## ENO2 slopes at the rim of a sputtered dimple

**Conventions.** Uniform step $h$, $\phi_j=\phi(x_j)$, error $E$ = numerical minus true slope. The left-biased ENO2 slope is

$$D_i=\frac{\phi_i-\phi_{i-1}}{h}+\frac h2\,S,$$

where $S$ is whichever has the smaller magnitude:

- centred: $S_c=(\phi_{i+1}-2\phi_i+\phi_{i-1})/h^2$
- upwind: $S_u=(\phi_i-2\phi_{i-1}+\phi_{i-2})/h^2$

**Model.** A cut through a shallow dimple in a GaAs surface, with height $s(x)$ and $\phi(x,z)=s(x)-z$. On the row $z=0$, $\phi=s$. Assumed shape:

$$s=-d\cos kx\ \ (|x|<a),\qquad s=0\ \ (|x|\ge a),\qquad k=\frac{\pi}{2a}.$$

Half-width $a$ = 200 nm, depth $d$ = 10 nm, $h$ = 10 nm. At the right rim the slope drops from $p=dk$ to 0. The first node outside is $x_i=a+\theta h$, with $\theta$ = 0.25.

### Wrong attempt

*This argument is wrong.*

1. ENO2 picks the smoother stencil, so it avoids the corner.
2. Expand $\phi_{i-1}$ and $\phi_{i-2}$ about $x_i$; the error is at most $h^2|\phi'''|/3$ in magnitude.
3. On either side $|\phi'''|\le dk^3$. Hence $|E_i|\le h^2dk^3/3$ = 1.61 × 10⁻⁴. **(Wrong.)**

### Symptom

Second order requires $E_i$ to fall by a factor of 4 when $h$ is halved at fixed $\theta$. Applying the scheme to the profile gives $E_i(h/2)/E_i(h)$ = 0.9977.

### Faulty line

Line 2. The Taylor expansion crosses a jump in $\phi'$. Line 1 invites it: both candidates contain $\phi_i$ and $\phi_{i-1}$, which straddle the rim, so neither choice avoids the corner.

### Mended derivation

**Smooth stencil** ($\phi$ four times continuously differentiable across all nodes used). Taylor expansion about $x_i$ gives

$$\frac{\phi_{i+1}-\phi_{i-1}}{2h}=\phi'+\frac{h^2}{6}\phi'''+O(h^3),$$

$$\frac{3\phi_i-4\phi_{i-1}+\phi_{i-2}}{2h}=\phi'-\frac{h^2}{3}\phi'''+O(h^3).$$

Switching from upwind to centred at a fixed node changes the error by $+h^2\phi'''/2$ to leading order.

**Across the rim** ($0<\theta<1$ fixed, $h\to0$). Here $\phi_i=\phi_{i+1}=0$, and to leading order

$$\phi_{i-1}=-p(1-\theta)h,\qquad \phi_{i-2}=-p(2-\theta)h.$$

So $S_c=-p(1-\theta)/h$ and $S_u=-p\theta/h$. The true slope at $x_i$ is 0, hence

$$E_i\to\begin{cases}p\,(1-\tfrac32\theta), & \theta<\tfrac12\ \text{(upwind)}\\[2pt] \tfrac12\,p\,(1-\theta), & \theta>\tfrac12\ \text{(centred)}\end{cases}$$

Both limits are positive and free of $h$: the pointwise order at this node is zero.

The slope error $E_i$ of the scheme applied to the profile is plotted against the step $h$ for $\theta$ = 0.25 and $\theta$ = 0.75, with $a$ = 200 nm and $d$ = 10 nm held fixed. Both error curves stay nearly level as $h$ shrinks, whereas the bound from the wrong attempt falls as $h^2$.

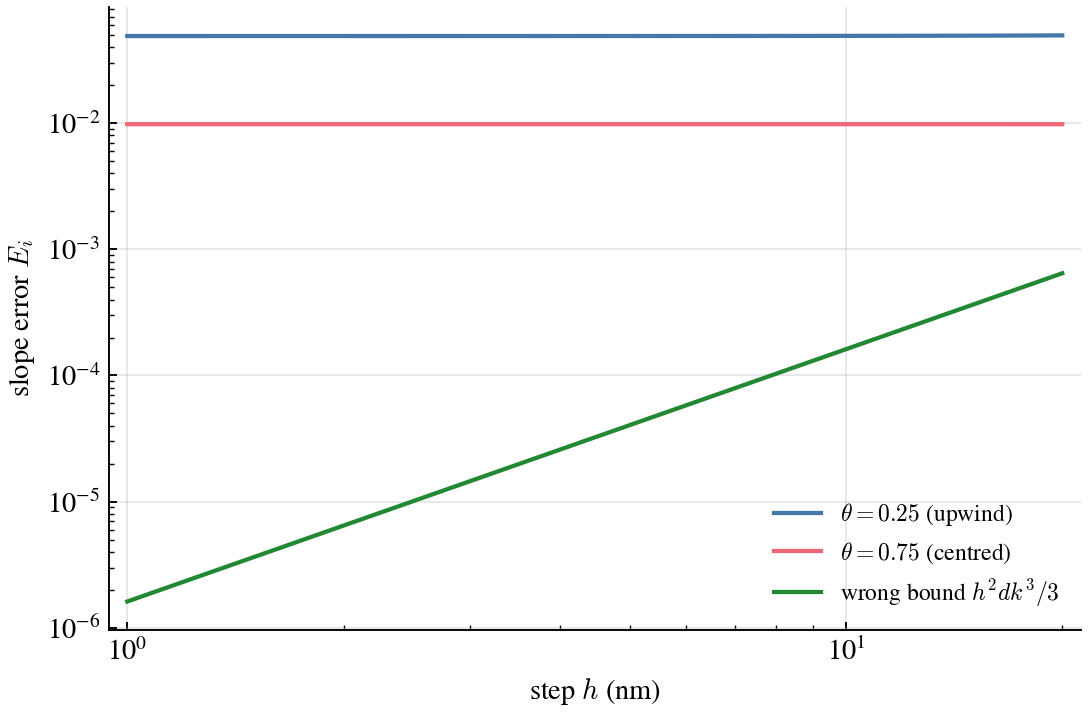

**Neighbours.**

- At $x_{i+1}$ the first difference and $S_c$ vanish, so the error is 0.
- At $x_{i-1}$ the centred second difference grows as $1/h$ while the upwind one stays bounded. For small $h$ ENO2 takes the upwind one, whose stencil is smooth, and second order holds.

### Size of the error

| Quantity at $x_i$ | Slope |
|---|---|
| Rim slope $p$ | 0.0785 |
| Wrong bound | 1.61 × 10⁻⁴ |
| Limit $p(1-\frac32\theta)$ | 0.0491 |
| Scheme applied to the profile | 0.0492 |

The actual error is 305 times the claimed bound. The surface at $x_i$ is flat, but the scheme tilts it by 2.82°.